\section{Model, conventions and result}

The Bohr atom consists of $N$ non-interacting, non-relativistic electrons of spin $1/2$ in the field of a fixed point nucleus. In Hartree atomic units each electron has the Hamiltonian
\begin{equation}
h=-\tfrac12\nabla^2-\frac{Z}{r},\qquad Z>0 .
\end{equation}
$Z$ and $N$ are independent. The operator $h$ acts on square-integrable functions with square-integrable Laplacian; its continuous spectrum is $[0,\infty)$.

States are ensembles with mean particle number $N>0$. The one-body density matrix $\gamma$, an operator on spin orbitals, obeys $0\le\gamma\le1$ and $\operatorname{tr}\gamma=N$, and each such $\gamma$ belongs to a mixture of Slater determinants. Define
\begin{equation}
E(N)=\min_\gamma\operatorname{tr}(h\gamma),\qquad
T(N)=\operatorname{tr}\left(-\tfrac12\nabla^2\gamma_N\right),
\end{equation}
where $\gamma_N$ is a minimiser. The density fixes the potential energy, so $\gamma_N$ has the least kinetic energy among all $\gamma$ with its density $\rho_N$. Hence $T(N)=T_s[\rho_N]$, with $T_s$ the non-interacting kinetic energy functional of the ensemble constrained search.

Shell $n$ is the eigenspace of the $n$th negative level $\varepsilon_n$. Let $N_k$ be the number of spin orbitals in the first $k$ shells, with $N_0=0$; $N=N_k$ is called a closure. For $N_{k-1}\le N\le N_k$ put
\begin{equation}
f=\frac{N-N_{k-1}}{N_k-N_{k-1}},\qquad d=f-\tfrac12,\qquad
y=\left(\frac{3N}{2}\right)^{1/3}.
\end{equation}

Four statements are to be derived. At the closures,
\begin{equation}\label{eq:closed}
N_k=\frac{k(k+1)(2k+1)}{3},\qquad T(N_k)=kZ^2 .
\end{equation}
While shell $k$ fills, $T$ is linear in $N$:
\begin{equation}\label{eq:linear}
T(N)=(k-1)Z^2+\frac{Z^2}{2k^2}(N-N_{k-1})=Z^2(k-1+f).
\end{equation}
Along the sequence of closures,
\begin{equation}\label{eq:series}
\frac{T}{Z^2}=y-\frac12+\frac1{12y}-\frac{1}{3\cdot12^3\,y^5}+O(y^{-7}).
\end{equation}
For arbitrary filling,
\begin{equation}\label{eq:open}
\frac{T}{Z^2}=y-\frac12+\frac1y\left[\frac1{12}-f(1-f)\right]+O(y^{-2}).
\end{equation}
The remainders refer to $N\to\infty$. They are independent of $Z$, and the last is uniform in $f$.

\section{Route 1: radial equation, virial theorem, finite sums}

\subsection*{Levels and degeneracies}

Write a bound orbital as $u(r)Y_{lm}/r$ and its energy as $\varepsilon=-q^2/2$, with $q>0$. Then
\begin{equation}
-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr\right]u=-\frac{q^2}{2}u .
\end{equation}
The domain of $h$ selects the solution that starts as $r^{l+1}$. Substitute $u=r^{l+1}e^{-qr}v(r)$:
\begin{equation}
rv''+2(l+1-qr)v'+2[Z-q(l+1)]v=0 .
\end{equation}
The power series $v=\sum_jc_jr^j$ has the recurrence
\begin{equation}
c_{j+1}=\frac{2[q(j+l+1)-Z]}{(j+1)(j+2l+2)}\,c_j ,
\end{equation}
so $v$ is proportional to Kummer's function ${}_1F_1(l+1-Z/q;2l+2;2qr)$. Unless the series terminates, this function grows as $e^{2qr}$ times a power of $r$, and $u$ cannot be normalised. Termination at degree $j$ requires $q=Z/n$ with $n=j+l+1$. For given $n$ the values $l=0,\dots,n-1$ occur once each. With spin, the level and the number of its spin orbitals are
\begin{equation}
\varepsilon_n=-\frac{Z^2}{2n^2},\qquad g_n=2\sum_{l=0}^{n-1}(2l+1)=2n^2 .
\end{equation}

\subsection*{Kinetic energy of an orbital}

Let $\psi$ be any normalised vector in shell $n$, with kinetic energy $t$ and potential energy $V$. The scaled function $\lambda^{3/2}\psi(\lambda\mathbf r)$ is normalised and has energy $\lambda^2t+\lambda V$. The energy is stationary at an eigenfunction, that is at $\lambda=1$, so $2t+V=0$. With $t+V=\varepsilon_n$,
\begin{equation}\label{eq:virial}
t=-\varepsilon_n=\frac{Z^2}{2n^2}.
\end{equation}
A full shell therefore carries $g_nt=Z^2$, whatever $n$ is.

\subsection*{Filling}

Let $w_i\in[0,1]$ be the diagonal elements of $\gamma$ in the bound eigenfunctions. The energy is $\sum_iw_i\varepsilon_i$ plus a non-negative contribution from the continuum. Moving occupation from the continuum or from a higher level into an unfilled lower level lowers it, and there are infinitely many bound levels. The minimum thus has $w_i=1$ below some shell $k$, $w_i=0$ above it, and the remaining $N-N_{k-1}$ electrons in shell $k$.

The conditions $\gamma\ge0$ and $1-\gamma\ge0$ give, for $i\ne j$,
\begin{equation}
|\gamma_{ij}|^2\le w_iw_j,\qquad |\gamma_{ij}|^2\le(1-w_i)(1-w_j).
\end{equation}
Off-diagonal elements that involve a full or an empty orbital vanish. So $\gamma_N$ is the projector on the first $k-1$ shells plus a block inside shell $k$. Diagonalise that block and apply \eqref{eq:virial} to each eigenvector:
\begin{equation}
T=\sum_{n=1}^{k-1}2n^2\,\frac{Z^2}{2n^2}+(N-N_{k-1})\frac{Z^2}{2k^2},
\qquad N_k=\sum_{n=1}^k2n^2 .
\end{equation}
The choice of block has dropped out. The first sum is $(k-1)Z^2$, and the sum of squares gives $N_k=k(k+1)(2k+1)/3$. This proves \eqref{eq:closed} and \eqref{eq:linear}.

\subsection*{Inversion at the closures}

Put $s=T/Z^2+1/2$. At a closure $s=k+1/2$, and \eqref{eq:closed} reads
\begin{equation}\label{eq:cubic}
y^3=k\left(k+\tfrac12\right)(k+1)=s^3-\frac s4 .
\end{equation}
The right side is non-positive for $0\le s\le1/2$ and increases beyond, so there is one positive root. Cardano's substitution $s=a+1/(12a)$ turns the cubic into $y^3=a^3+(12a)^{-3}$, a quadratic equation for $a^3$. For $N\ge1$ its roots are real. Take the larger:
\begin{equation}\label{eq:cardano}
k=a+\frac1{12a}-\frac12,\qquad
a^3=\frac{y^3}{2}\left[1+\sqrt{1-\frac{4}{12^3y^6}}\,\right].
\end{equation}
The binomial series gives
\begin{equation}
a=y-\frac1{3\cdot12^3y^5}+O(y^{-11}),\qquad
\frac1{12a}=\frac1{12y}+O(y^{-7}).
\end{equation}
Insert these into \eqref{eq:cardano} and use $T=kZ^2$. The result is \eqref{eq:series}.

\subsection*{Inversion in an open shell}

By \eqref{eq:linear}, $s=k+d$. From $N=N_{k-1}+2k^2f$ follows $y^3=k^3+k/2+3k^2d$. Eliminate $k=s-d$:
\begin{equation}
y^3=s^3+\left(\tfrac12-3d^2\right)s+2d\left(d^2-\tfrac14\right).
\end{equation}
The coefficients are bounded because $|d|\le1/2$. The cube root is therefore, uniformly in $d$,
\begin{equation}
y=s+\frac{1/6-d^2}{s}+O(s^{-2}).
\end{equation}
In particular $s=y+O(1/y)$, so $1/s$ may be replaced by $1/y$ within the remainder:
\begin{equation}
s=y+\frac{d^2-1/6}{y}+O(y^{-2}).
\end{equation}
Since $d^2-1/6=1/12-f(1-f)$, this is \eqref{eq:open}.

\section{Route 2: momentum space and Legendre transform}

\subsection*{The eigenvalue problem on a sphere}

Let $\phi(\mathbf p)$ be the momentum wave function of a bound state of energy $-q^2/2$, with $q>0$. The Fourier transform of $1/r$ is $4\pi/p^2$, so
\begin{equation}\label{eq:mom}
(p^2+q^2)\,\phi(\mathbf p)=\frac{Z}{\pi^2}\int\frac{\phi(\mathbf p')}{|\mathbf p-\mathbf p'|^2}\,d^3p' .
\end{equation}
Project momentum space stereographically onto the unit sphere in four dimensions:
\begin{equation}
\xi=\left(\frac{2q\,\mathbf p}{p^2+q^2},\ \xi_4\right),\qquad
\xi_4=\frac{q^2-p^2}{q^2+p^2}.
\end{equation}
The chord length and the surface element are
\begin{equation}
|\xi-\xi'|^2=\frac{4q^2|\mathbf p-\mathbf p'|^2}{(p^2+q^2)(p'^2+q^2)},\qquad
d\sigma=\left(\frac{2q}{p^2+q^2}\right)^3d^3p .
\end{equation}
Set $\Phi(\xi)=(p^2+q^2)^2\phi(\mathbf p)$. Then $|\Phi|^2d\sigma=8q^3(p^2+q^2)|\phi|^2d^3p$, so $\Phi$ is square integrable when the norm and kinetic energy of $\phi$ are finite. Equation \eqref{eq:mom} becomes
\begin{equation}\label{eq:sphere}
\frac qZ\,\Phi(\xi)=\frac1{2\pi^2}\int\frac{\Phi(\xi')}{|\xi-\xi'|^2}\,d\sigma' .
\end{equation}

The kernel is integrable and depends on the angle $\theta$ between $\xi$ and $\xi'$ through $|\xi-\xi'|^2=4\sin^2(\theta/2)$. By the Funk--Hecke theorem, each hyperspherical harmonic of degree $n-1$, with $n=1,2,\dots$, is an eigenfunction. Its eigenvalue is the integral of the kernel against the zonal harmonic $\sin n\theta/(n\sin\theta)$, with $d\sigma=4\pi\sin^2\theta\,d\theta$:
\begin{equation}
\frac qZ=\frac1{\pi n}\int_0^\pi\sin n\theta\,\cot\frac\theta2\,d\theta=\frac1n .
\end{equation}
The last step uses $\sin n\theta\cot(\theta/2)=1+2\sum_{j=1}^{n-1}\cos j\theta+\cos n\theta$. The harmonics are complete, so these are all the bound states, and $\varepsilon_n=-Z^2/(2n^2)$.

The harmonics of degree $n-1$ are the homogeneous polynomials of that degree in four variables that the Laplacian annihilates. The Laplacian maps the polynomials of degree $n-1$ onto those of degree $n-3$, so the number of independent harmonics is
\begin{equation}
\binom{n+2}{3}-\binom n3=n^2 .
\end{equation}
With spin, shell $n$ holds $2n^2$ electrons.

\subsection*{Kinetic energy from parity}

Since $1+\xi_4=2q^2/(p^2+q^2)$ and $1-\xi_4=2p^2/(p^2+q^2)$,
\begin{equation}
\langle p^2\rangle=\frac{\int p^2|\phi|^2d^3p}{\int|\phi|^2d^3p}
=q^2\,\frac{\int(1-\xi_4)|\Phi|^2d\sigma}{\int(1+\xi_4)|\Phi|^2d\sigma}.
\end{equation}
A harmonic of degree $n-1$ has parity $(-1)^{n-1}$ under $\xi\to-\xi$. Thus $|\Phi|^2$ is even and the terms in $\xi_4$ integrate to zero. Every state of shell $n$ has kinetic energy $q^2/2=-\varepsilon_n$, and any mixture of bound eigenfunctions has $T=-E$.

\subsection*{Grand potential}

Drop the constraint on the trace and introduce a chemical potential $\mu=-Z^2/(2\nu^2)$, with real $\nu>0$. Over $0\le\gamma\le1$, the quantity $\operatorname{tr}[(h-\mu)\gamma]$ is least when $\gamma$ is $1$ on the spectrum below $\mu$ and $0$ on the spectrum above; on a level at $\mu$ it is arbitrary. The minimum is
\begin{equation}
\Omega(\mu)=\sum_{n\le\nu}2n^2(\varepsilon_n-\mu)=-Z^2S(\nu),\qquad
S(\nu)=\sum_{n\le\nu}\left(1-\frac{n^2}{\nu^2}\right).
\end{equation}
Each term of $S$ equals $(2/\nu^2)\int_n^\nu x\,dx$. With $\lfloor x\rfloor$ the integer part of $x$,
\begin{equation}\label{eq:floor}
S(\nu)=\frac2{\nu^2}\int_0^\nu x\lfloor x\rfloor\,dx .
\end{equation}
Define the periodic Bernoulli functions of $x$ through $\tau=x-\lfloor x\rfloor$:
\begin{equation}
b_1=\tau-\tfrac12,\qquad b_2=\tau^2-\tau+\tfrac16,\qquad
b_3=\tau^3-\tfrac32\tau^2+\tfrac12\tau .
\end{equation}
The functions $b_2$ and $b_3$ are continuous, and $b_3(0)=0$. Between integers $b_1'=1$, $b_2'=2b_1$ and $b_3'=3b_2$. Integration by parts gives $\int_0^\nu xb_1\,dx=\nu b_2(\nu)/2-b_3(\nu)/6$. Insert $\lfloor x\rfloor=x-1/2-b_1(x)$ into \eqref{eq:floor}:
\begin{equation}\label{eq:S}
S(\nu)=\frac{2\nu}3-\frac12-\frac{b_2(\nu)}{\nu}+\frac{b_3(\nu)}{3\nu^2}.
\end{equation}
There is no remainder. The first two terms are smooth, and the last two carry the shell structure.

\subsection*{Particle number}

For non-integer $\nu$ the number of spin orbitals below $\mu$ is $\mathcal N=-d\Omega/d\mu$. With $d\mu/d\nu=Z^2/\nu^3$,
\begin{equation}
\mathcal N(\nu)=\nu^3S'(\nu)=\tfrac23\left(\nu^3-3b_1\nu^2+3b_2\nu-b_3\right).
\end{equation}
The derivative of the bracket vanishes between integers, so $\mathcal N$ is a staircase. At $\nu=k$ one has $b_2=1/6$ and $b_3=0$, while $b_1$ jumps from $1/2$ to $-1/2$. Hence
\begin{equation}\label{eq:steps}
\mathcal N(k\pm0)=\tfrac23\left(k^3+\tfrac12k\right)\pm k^2 .
\end{equation}
The upper value is $N_k=k(k+1)(2k+1)/3$ and the lower is $N_{k-1}$.

\subsection*{Legendre transform}

For any $\gamma$ of trace $N$ and any $\nu$,
\begin{equation}\label{eq:bound}
\operatorname{tr}(h\gamma)\ge\Omega(\mu)+\mu N=-Z^2G(\nu),\qquad
G(\nu)=S(\nu)+\frac{y^3}{3\nu^2}.
\end{equation}
Equality holds when $\gamma$ minimises $\operatorname{tr}[(h-\mu)\gamma]$. At $\nu=k$ these minimisers have all traces from $N_{k-1}$ to $N_k$, so for $N$ in that range the bound is attained. The ground states are then mixtures of bound eigenfunctions, and $T=-E=Z^2\min_\nu G$.

The derivative is $G'=(\mathcal N-N)/\nu^3$. In an open shell it changes sign at $\nu=k$, so the minimum stays at this corner while $N$ varies. From \eqref{eq:S},
\begin{equation}\label{eq:Gk}
\frac{T}{Z^2}=G(k)=\frac{2k}3-\frac12-\frac1{6k}+\frac{N}{2k^2}.
\end{equation}
This is linear in $N$ with slope $1/(2k^2)$. At the two values \eqref{eq:steps} it equals $k$ and $k-1$. This proves \eqref{eq:closed} and \eqref{eq:linear} again.

\subsection*{Expansions}

The smooth part of $G$ is rearranged with the identity
\begin{equation}\label{eq:square}
\frac{2\nu}3+\frac{y^3}{3\nu^2}=y+\frac{(y-\nu)^2(2\nu+y)}{3\nu^2}.
\end{equation}
At $\nu=k$ it turns \eqref{eq:Gk} into
\begin{equation}
\frac T{Z^2}=y-\frac12+\frac{(y-k)^2(2k+y)}{3k^2}-\frac1{6k}.
\end{equation}
By \eqref{eq:steps}, $y^3=k^3+k/2+3k^2d$, so $y-k=d+O(1/k)$. The last two terms add up to $(d^2-1/6)/y+O(y^{-2})$, which is \eqref{eq:open}.

At a closure $G'=0$ on the whole interval $k<\nu<k+1$, and any $\nu$ in it gives the minimum. The point $\nu=y$ lies there, because $y^3=k(k+1/2)(k+1)$. Choose it, so that the square in \eqref{eq:square} vanishes:
\begin{equation}
k=\frac T{Z^2}=y-\frac12-\frac{b_2(y)}y+\frac{b_3(y)}{3y^2}.
\end{equation}
Put $\delta=k+1/2-y$, with $|\delta|<1/2$. Then $b_2(y)=\delta^2-1/12$ and $b_3(y)=\delta/4-\delta^3$, and the equation becomes
\begin{equation}
\delta-\frac1{12y}=-\frac{\delta^3}{3y(y+\delta)} .
\end{equation}
As $\delta$ is bounded, this gives $\delta=O(1/y)$; the right side is then $O(y^{-5})$. Inserting $\delta=1/(12y)+O(y^{-5})$ on the right gives $-1/(3\cdot12^3y^5)+O(y^{-7})$. With $T/Z^2=y-1/2+\delta$, this is \eqref{eq:series}.

\section{Consequences}

\subsection*{Kinks}

By \eqref{eq:linear}, $T$ is continuous, and its slope drops at each closure:
\begin{equation}\label{eq:kink}
T'(N_k+0)-T'(N_k-0)=-\frac{Z^2(2k+1)}{2k^2(k+1)^2}=-(\varepsilon_{k+1}-\varepsilon_k).
\end{equation}
Thus $T$ is a concave polygon, and the chemical potential $dE/dN=-T'$ rises by the gap between the shells. No function differentiable at $N_k$ coincides with $T$ on a neighbourhood of $N_k$.

\subsection*{The smooth curve through the closures}

Let $\kappa(N)\ge0$ solve $\kappa(\kappa+1)(2\kappa+1)/3=N$. The left side is increasing and strictly convex, so $\kappa$ is smooth and strictly concave. The graph of $T$ consists of chords of $Z^2\kappa$, so $T<Z^2\kappa$ between closures. At $N_k$ the smooth curve has the slope $Z^2/(2k^2+2k+1/3)$, which lies between the two slopes of $T$.

The solution of \eqref{eq:cubic} did not require $k$ to be an integer. The right side of \eqref{eq:series} is therefore the expansion of $\kappa(N)$, and subtraction of \eqref{eq:open} gives
\begin{equation}
\kappa-\frac{T}{Z^2}=\frac{f(1-f)}{y}+O(y^{-2}).
\end{equation}
The difference is of the same order, $N^{-1/3}$, as the third term of the series.

\subsection*{No power series beyond two terms}

Consider $R(N)=y\,(T/Z^2-y+1/2)$. If $T$ had an asymptotic expansion in powers of $N$ with constant coefficients through order $N^{-1/3}$, then $R$ would tend to a limit or diverge. By \eqref{eq:open}, $R$ is bounded. It tends to $1/12$ along the closures and to $-1/6$ along the half-filled shells $N=N_{k-1}+k^2$. Both sequences consist of integers. Hence no such expansion exists, even for integer $N$.

The two limits differ by $1/4$, so any constant $c$ leaves $\limsup|R-c|\ge1/8$. The average of $R$ over the filling of one shell tends to $1/12-\int_0^1f(1-f)\,df=-1/12$, opposite in sign to the closure value.

Does the oscillation of $R$ weaken as the shells grow? The figure shows the exact $R$, which is independent of $Z$, against the filling $f$ of the shells $k=2$ and $k=5$, together with the limit $1/12-f(1-f)$ from \eqref{eq:open}. In both shells $R$ falls from about $1/12$ at one closure to about $-1/6$ near half filling and returns at the next closure: the larger shell lies closer to the parabola, but the swing stays near $1/4$.

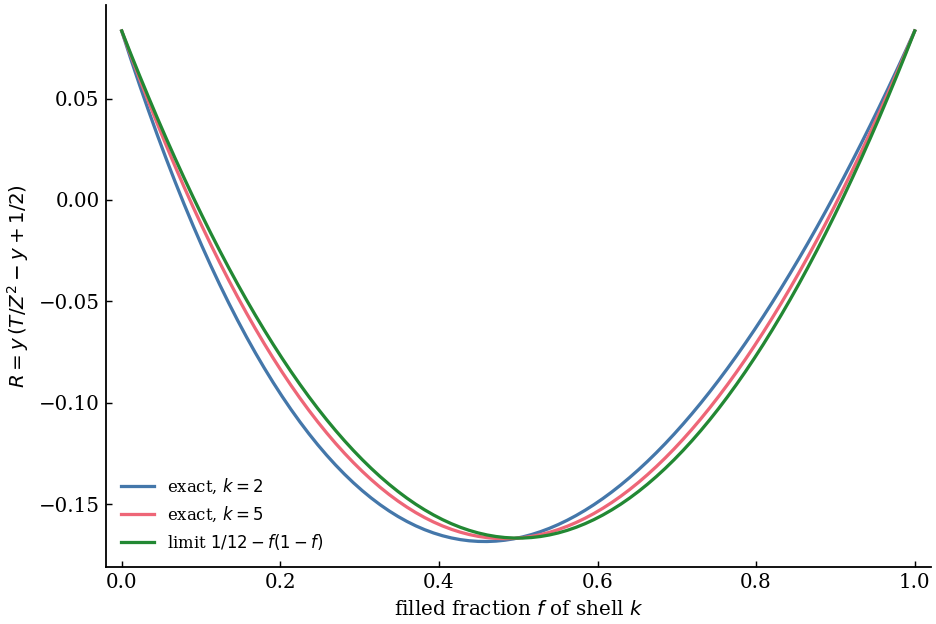

\subsection*{The Thomas--Fermi term}

Replace $T_s$ by $\frac3{10}(3\pi^2)^{2/3}\int\rho^{5/3}d^3r$ and minimise the grand potential point by point. This gives $\rho=p_F^3/(3\pi^2)$ with $p_F^2=2Z/r-Z^2/\nu^2$ for $r<2\nu^2/Z$, and $\rho=0$ outside. With $r=2\nu^2x/Z$,
\begin{equation}
\Omega_{\rm TF}=-\int\frac{p_F^5}{15\pi^2}\,d^3r
=-\frac{32Z^2\nu}{15\pi}\int_0^1\frac{(1-x)^{5/2}}{\sqrt x}\,dx=-\frac23Z^2\nu .
\end{equation}
This is the first term of \eqref{eq:S}. By \eqref{eq:square} its Legendre transform is $E_{\rm TF}=-Z^2y$. Under $\rho\to\lambda^3\rho(\lambda\mathbf r)$ the kinetic and potential terms scale as $\lambda^2$ and $\lambda$, so $T_{\rm TF}=Z^2y$. The self-consistent Thomas--Fermi energy gives the leading term and has no kinks.

\section{Example: Li$^+$ without electron repulsion}

Take $Z=3$ and $N=2$. This is the closure $k=1$, with $T=9.000$ hartree. Both electrons occupy one spatial orbital, and $\rho=2Z^3e^{-2Zr}/\pi$. The kinetic energy can thus be written in terms of the density, $T_s=\int|\nabla\rho|^2/(8\rho)\,d^3r$, and $|\nabla\rho|=2Z\rho$ gives $Z^2$ again.

Here $y=1.44225$. The first one, two, three and four terms of \eqref{eq:series} give 12.98025, 8.48025, 9.00027 and 8.99999 hartree. Each added term reduces the error.

The slope of $T$ is 4.500 hartree per electron below $N=2$ and 1.125 above. The drop of 3.375 is the gap $\varepsilon_2-\varepsilon_1$. The smooth curve $Z^2\kappa$ has the single slope 2.077 there.

The table keeps $Z=3$ and varies $N$. Energies are in hartree; the last column omits the remainder of \eqref{eq:open}.
\begin{center}
\begin{tabular}{cccccc}
$N$ & $k$ & $f$ & $T$ & three terms of \eqref{eq:series} & \eqref{eq:open}\\ \hline
1 & 1 & 1/2 & 4.5000 & 6.4576 & 4.4921\\
2 & 1 & 1 & 9.0000 & 9.0003 & 9.0003\\
3 & 2 & 1/8 & 10.1250 & 10.8130 & 10.2167\\
6 & 2 & 1/2 & 13.5000 & 14.5813 & 13.4996\\
10 & 2 & 1 & 18.0000 & 18.0000 & 18.0000
\end{tabular}
\end{center}
In the three open-shell rows the closure series lies above $T$, and the term in $f(1-f)$ reduces the deviation.

\section{What each route assumes}

\paragraph{Both routes.} The electrons are non-relativistic, do not interact, and are in a ground state. The potential is $-Z/r$ at all distances, each spatial orbital has two spin states, and occupations lie between $0$ and $1$. Equations \eqref{eq:closed}, \eqref{eq:linear} and \eqref{eq:kink} then hold for every $Z>0$ and $k\ge1$. The remainder estimates in \eqref{eq:series} and \eqref{eq:open} refer to large $N$.

Linearity between integers rests on the ensemble definition. At integer $N$ a single determinant attains the minimum, so the values of $T$ there do not depend on that definition. The kinks then appear in the second difference $T(N+1)-2T(N)+T(N-1)$, which equals \eqref{eq:kink} at a closure and vanishes at the other positive integers.

\paragraph{Route 1.} The spectrum rests on separation in spherical coordinates, the regular solution at the origin and the growth of Kummer's function. The degeneracy comes from counting the pairs $(j,l)$ with equal $j+l+1$. The step $t=-\varepsilon_n$ uses stationarity of the energy and the homogeneity of the potential, of degree $-1$. The particle number is fixed throughout, and the levels are filled by an exchange argument. The expansions follow by inverting a cubic, which arises because the degeneracy is quadratic in $n$.

\paragraph{Route 2.} The spectrum rests on the Coulomb kernel $1/|\mathbf p-\mathbf p'|^2$, which makes \eqref{eq:sphere} invariant under four-dimensional rotations. It needs finite kinetic energy, the Funk--Hecke theorem and completeness of the hyperspherical harmonics. The degeneracy is the dimension of a space of harmonics, and $T=-E$ follows from their parity. The chemical potential is the independent variable, with $\mu<0$ so that the sum for $\Omega$ is finite. The return to fixed $N$ requires the bound \eqref{eq:bound} to be attained, which the free occupation of the level at $\mu$ ensures. The straight segments of $T$ are the Legendre images of the corners of $\Omega$, and the kinks of $T$ are the images of the straight segments of $\Omega$.